# The breakdown threshold of a compensated Ge:Ga detector

Dear colleague,

Your p-type Ge:Ga far-infrared detector at 3 K, kept in the dark, can be described by one rate equation for its free-hole density $p$. Let $N_A$ be the density of gallium acceptors and $N_D$ that of compensating donors, with $N_A>N_D>0$. I make these premises:

- Field and densities are uniform, and the crystal is neutral.
- Every donor is ionised, and there are no free electrons.
- Thermal and optical generation are set to zero.
- A hole ionises a neutral acceptor by impact with coefficient $A(F)>0$, and an ionised acceptor captures a hole with coefficient $B(F)>0$. Both are taken at the detector's temperature, and $A/B$ increases with the field $F$.

## A wrong attempt

**The following derivation is wrong, and so is its answer.**

The donors' electrons fill $N_D$ acceptor states, so $N_A-N_D$ acceptors can hold a hole. When $p$ holes are free, the neutral acceptors number $N_A-N_D-p$. Each free hole has left one ionised acceptor behind, so the ionised acceptors number $p$. Hence

$$\frac{dp}{dt}=A\,p\,(N_A-N_D-p)-B\,p\cdot p \qquad\text{(wrong)}$$

and the non-zero steady state is

$$p_{\rm w}=\frac{A\,(N_A-N_D)}{A+B}\qquad\text{(wrong)}.$$

This is positive at every field, so the detector would have no breakdown threshold.

## The symptom

Count the acceptors. The attempt has $N_A-N_D-p$ neutral ones and $p$ ionised ones, together $N_A-N_D$. The crystal contains $N_A$, so $N_D$ acceptors are missing.

The charge shows the same gap: $p$ holes and $N_D$ positive donors face $p$ negative acceptors, which leaves a net charge density $qN_D$, with $q$ the elementary charge.

## The faulty line

The fault is "so the ionised acceptors number $p$". That sentence counts the acceptors whose holes are now free and omits those filled by electrons from donors. Neutrality gives

$$N_A^-=p+N_D .$$

Even as $p\to0$, a hole therefore meets $N_D$ capture centres.

## The mended derivation

With the full density of capture centres,

$$\frac{dp}{dt}=A\,p\,(N_A-N_D-p)-B\,p\,(N_D+p).$$

Collecting powers of $p$ gives

$$\frac{dp}{dt}=(A+B)\,p\,(p_*-p),\qquad p_*=\frac{A\,(N_A-N_D)-B\,N_D}{A+B}.$$

The state $p=0$ is stationary at every field, so stability decides which state is reached:

- If $p_*\le0$, every positive $p$ decays, and the steady state is $p=0$.
- If $p_*>0$, a small hole density grows at the rate $A(N_A-N_D)-BN_D$. Any positive initial density tends to $p_*$.

The threshold field $F_c$ therefore satisfies

$$A(F_c)\,(N_A-N_D)=B(F_c)\,N_D,$$

or, with the compensation ratio $K=N_D/N_A$,

$$\frac{A(F_c)}{B(F_c)}=\frac{K}{1-K}.$$

The right side has the derivative $1/(1-K)^2>0$. Since $A/B$ increases with field, more compensation raises the breakdown field wherever a threshold exists.

## The size of the error

Take $N_A=$ 2 × 10¹⁴ cm⁻³ and $N_D=$ 2 × 10¹² cm⁻³. For the coefficients I use a model,

$$A(F)=A_0e^{-F_0/F},\qquad B(F)=B_0,$$

with assumed parameters $A_0=$ 2 × 10⁻⁶ cm³/s, $B_0=$ 10⁻⁶ cm³/s and $F_0=$ 10 V/cm. The numbers below belong to this model. Solving the threshold condition gives

$$F_c=\frac{F_0}{\ln\!\left[\dfrac{A_0}{B_0}\,\dfrac{N_A-N_D}{N_D}\right]},$$

provided the argument of the logarithm exceeds 1. Here $F_c=$ 1.89 V/cm. Raising $N_D$ to 2 × 10¹³ cm⁻³ at the same $N_A$ moves it to 3.46 V/cm. The wrong formula gives no threshold for either crystal.

For the first crystal, the two formulas give these steady hole densities:

| Field (V/cm) | Correct (cm⁻³) | Wrong (cm⁻³) |
|---|---|---|
| 1.5 | 0 | 5.03 × 10¹¹ |
| 2.5 | 5.07 × 10¹² | 7.00 × 10¹² |

At the lower field the whole predicted density is spurious. At the higher field the wrong density is too large by 38.1 %.

The absolute error has a simple form in $s=A/B$. Up to the threshold it is $p_{\rm w}=s(N_A-N_D)/(1+s)$, which rises with $s$. Above the threshold it is

$$p_{\rm w}-p_*=\frac{N_D}{1+s},$$

which falls with $s$. Its maximum therefore lies at the threshold and equals

$$N_D\left(1-\frac{N_D}{N_A}\right),$$

here 1.98 × 10¹² cm⁻³. The slip does its greatest absolute damage to the hole density at the very field where your detector breaks down.

How does the error in the steady hole density change as the field passes the threshold? The plot shows both densities and their difference for the first crystal, with $N_A=$ 2 × 10¹⁴ cm⁻³, $N_D=$ 2 × 10¹² cm⁻³ and the model coefficients above. Up to $F_c$ the error is the whole wrong density and grows with the field; beyond $F_c$ the correct density rises from zero and the error declines slightly.

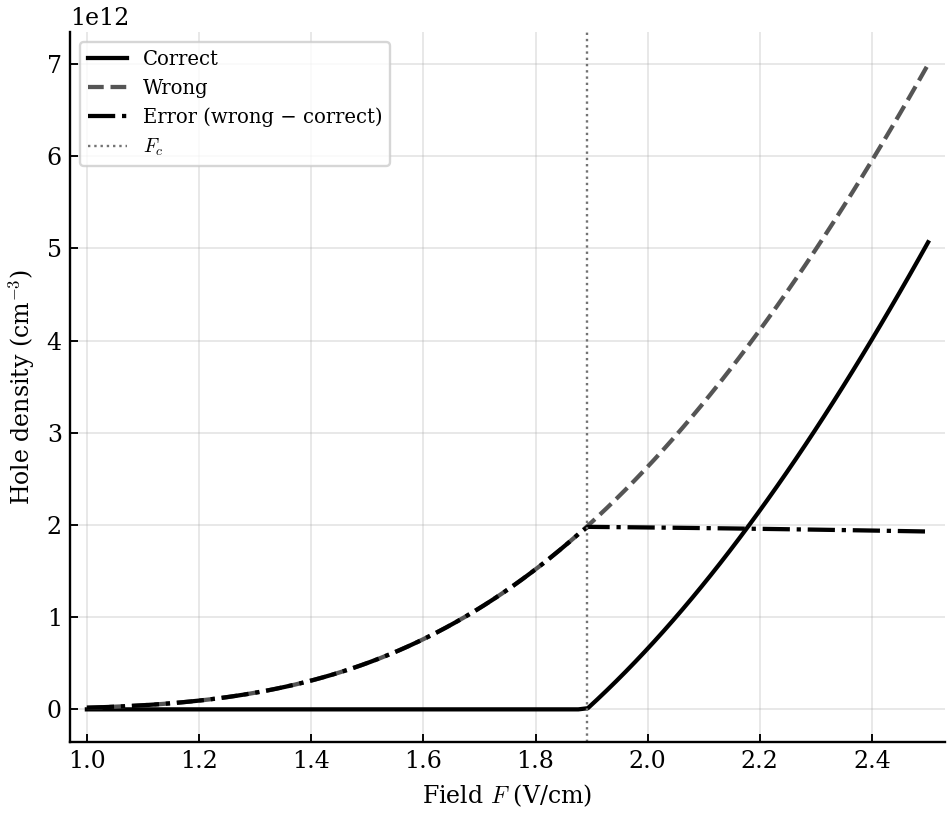

